Residual ripple of a slanted edge made from rectangular shots

A slanted mask edge written with axis-parallel rectangles is a staircase. Electron blur smooths it, and a small periodic ripple remains on the printed contour. This page derives the peak-to-peak ripple, first for a general angle and then for a shallow edge.

1. Premises and conventions

• The target edge is the straight line y = x tan t, with 0 < t < π/2. A curvilinear contour is treated here as locally straight, so the line is taken as infinitely long.
• Shots of width w along x abut without gap or overlap. Shot j covers jw < x < (j+1)w and ends at the height h_j = (j + ½) w tan t, so the target line crosses its top side at the midpoint. Below the staircase the exposure is uniform and extends to y = −∞.
• The blur is an isotropic Gaussian with standard deviation s along each axis:
  f(r) = exp(−r²/(2s²)) / (2πs²).
• Doses add linearly. The dose D is normalised to 1 deep inside the pattern, and the contour is the curve D = ½.
• The staircase is low compared with the blur: w sin t ≪ s.
• Ripple means the peak-to-peak displacement of the contour, measured perpendicular to the target edge.

2. The staircase seen from the edge

Let ℓ be the coordinate along the target edge and n the coordinate perpendicular to it, positive towards the unexposed side. The origin is the middle of the vertical riser at x = 0.

Each step consists of a horizontal run of length w and a riser of length w tan t. Projected on the edge, these have the lengths w cos t and w tan t sin t. Their sum is the period:

  L = w cos t + w sin²t / cos t = w / cos t.   (1)

The riser therefore takes up the fraction d = sin²t of a period, and the run takes up 1 − d = cos²t.

The corners of the staircase lie at a vertical distance ±(w/2) tan t from the target line. Multiplying by cos t gives their perpendicular distance ±A/2, with

  A = w sin t.   (2)

In these coordinates the staircase is a triangle wave n = p(ℓ). It rises linearly from −A/2 to A/2 over the length dL and falls back over (1 − d)L. It is odd about ℓ = 0, so its mean is zero and it has a pure sine series:

  p(ℓ) = Σ b_k sin(2πkℓ/L), k = 1, 2, 3, …

For the coefficients, write q = 2πk/L and integrate by parts. The boundary terms vanish because p(0) = p(L/2) = 0:

  b_k = (4/L) ∫₀^{L/2} p sin(qℓ) dℓ = (4/(Lq)) ∫₀^{L/2} p′ cos(qℓ) dℓ.

The slope p′ is A/(dL) up to ℓ = dL/2 and −A/((1 − d)L) beyond it. Since sin(qL/2) = sin(πk) = 0, both pieces give a multiple of sin(πkd):

  b_k = (4/(L²q²)) · A sin(πkd) [1/d + 1/(1 − d)]
    = A sin(πkd) / (π²k² d(1 − d)).   (3)

3. From the staircase to the printed contour

An isotropic Gaussian factorises in any rotated pair of axes. Let g be the one-dimensional normalised Gaussian of standard deviation s, and let Φ(v) = ½[1 + erf(v/√2)]. Integrating over the exposed region n′ < p(ℓ′) gives

  D(ℓ, n) = ∫ g(ℓ − ℓ′) Φ((p(ℓ′) − n)/s) dℓ′.   (4)

Let n = η(ℓ) be the contour D = ½. It lies between the extremes of p: for n > A/2 every value of Φ in (4) is below ½, and for n < −A/2 every value is above ½. Hence |p − η| ≤ A ≪ s, and Φ can be expanded about zero:

  Φ(v) − ½ = (v − v³/6 + …)/√(2π).

The linear term alone turns D = ½ into ∫ g(ℓ − ℓ′)[p(ℓ′) − η(ℓ)] dℓ′ = 0. Because g is normalised,

  η(ℓ) = ∫ g(ℓ − ℓ′) p(ℓ′) dℓ′.   (5)

The result will be exponentially small in (s/L)², so the cubic term needs a check. Write ⟨…⟩ for the average with weight g. The cubic term contains

  ⟨p³⟩ − 3η⟨p²⟩ + 3η²⟨p⟩ − η³.

The function p³ is odd and has period L, so its average contains no constant and is damped by the blur like p itself. The other three terms contain η as a factor. The cubic term thus carries the same exponential damping as η, and at fixed s/L it changes η by a relative amount of order (A/s)². The higher odd powers have the same structure with further factors (A/s)².

4. Damping of the harmonics

A sine averaged with a Gaussian stays a sine of the same phase, because the part odd in ℓ′ − ℓ integrates to zero. Its amplitude is multiplied by

  ∫ g(u) cos(qu) du = exp(−q²s²/2).

With q = 2πk/L, equation (5) becomes

  η(ℓ) = Σ b_k exp(−2π²k²s²/L²) sin(2πkℓ/L).   (6)

The harmonics above the first can be bounded. From |sin(kz)| ≤ k |sin z| and (3) follows |b_k/b_1| ≤ 1/k ≤ ½ for k ≥ 2. Also k² − 1 = (k − 1)(k + 1) ≥ 3(k − 1). With r = exp(−6π²s²/L²), the summed amplitudes of all higher harmonics, relative to the first, are at most

  ½(r + r² + r³ + …) = r / (2(1 − r)).   (7)

Where this bound is small, the first harmonic gives the ripple. Its peak-to-peak value is twice its amplitude.

5. Result

Inserting (1), (2) and (3) into 2b₁ exp(−2π²s²/L²) gives

  R = (2w sin t/π) · K · exp(−2π²s² cos²t / w²),
  K = sin(π sin²t) / (π sin²t cos²t).   (8)

For a shallow edge, let t → 0 at fixed s/w. Then K → 1 and cos t → 1, so

  R ≈ (2w tan t/π) exp(−2π²s²/w²).   (9)

The ratio of (8) to (9) shows what "shallow" requires:

  R(8)/R(9) = [sin(π sin²t)/(π sin²t)] · exp(2π²s² sin²t/w²) / cos t.

A small angle makes the first factor and 1/cos t close to 1. The exponential needs the separate condition s sin t ≪ w, because the period along the edge is w/cos t and not w.

The sensitivity to shot width at fixed t and s follows from the logarithm of (8):

  d ln R / d ln w = 1 + 4π²s² cos²t / w².   (10)

The 1 comes from the step height, which grows with w. The second term comes from the weaker damping of a longer period.

The ripple rises steeply with shot width, and a larger blur lowers it at every width shown, most strongly for narrow shots. The curves give R from (8) on a logarithmic scale for three blurs s, with the edge angle held at t = 5°.

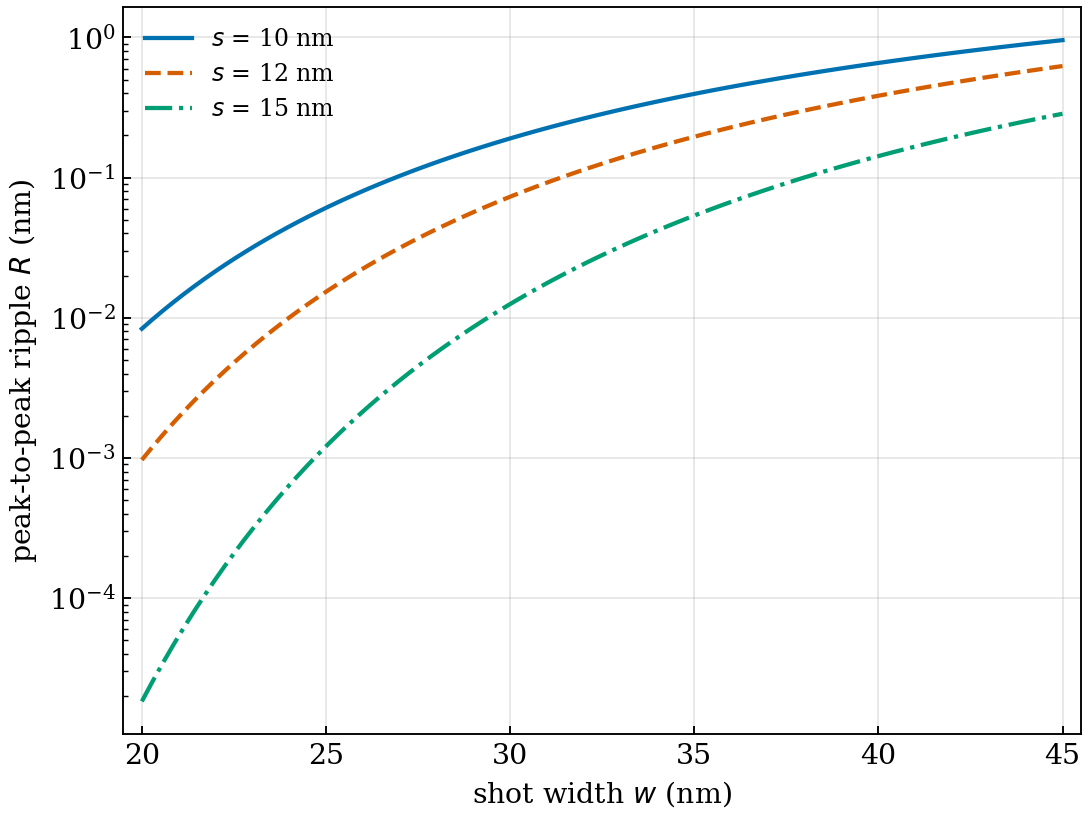

6. Illustration: curvilinear mask contour

Take a section of the contour inclined at t = 5°, written with shots of width w = 30 nm and a blur of standard deviation s = 12 nm.

• Period along the edge: L = 30.1 nm.
• Perpendicular height of the unblurred staircase: A = 2.61 nm, so A/s = 0.218.
• Damping factor of the first harmonic: 0.0435.
• Bound (7) on the higher harmonics: 4.1 × 10⁻⁵ of the first.
• Ripple from (8): R = 0.0730 nm peak to peak.
• Ripple from the shallow form (9): 0.0710 nm, which is 2.7 % lower.

The expansion in A/s can be tested on the unexpanded dose. In the original axes, the sum over rectangles is

  D(x, y) = ¼ Σ_j [erf(((j+1)w − x)/(√2 s)) − erf((jw − x)/(√2 s))] · [1 + erf((h_j − y)/(√2 s))].

At ℓ = L/4, where the first harmonic peaks, a point at perpendicular distance n has x = w/4 − n sin t and y = (w/4) tan t + n cos t. Solving D = ½ numerically for n, with j from −8 to 7, gives the contour displacement there. A half turn about the origin exchanges exposed and unexposed areas, so the displacement at ℓ = −L/4 is the opposite one. The difference between the two points is 0.0731 nm, which deviates from (8) by 0.12 %.

Equation (10) gives d ln R / d ln w = 7.27 at this working point: a small relative increase in shot width raises the ripple by that multiple of the relative increase. For these inputs, blur reduces the staircase from 2.61 nm to a contour ripple of 0.0730 nm peak to peak.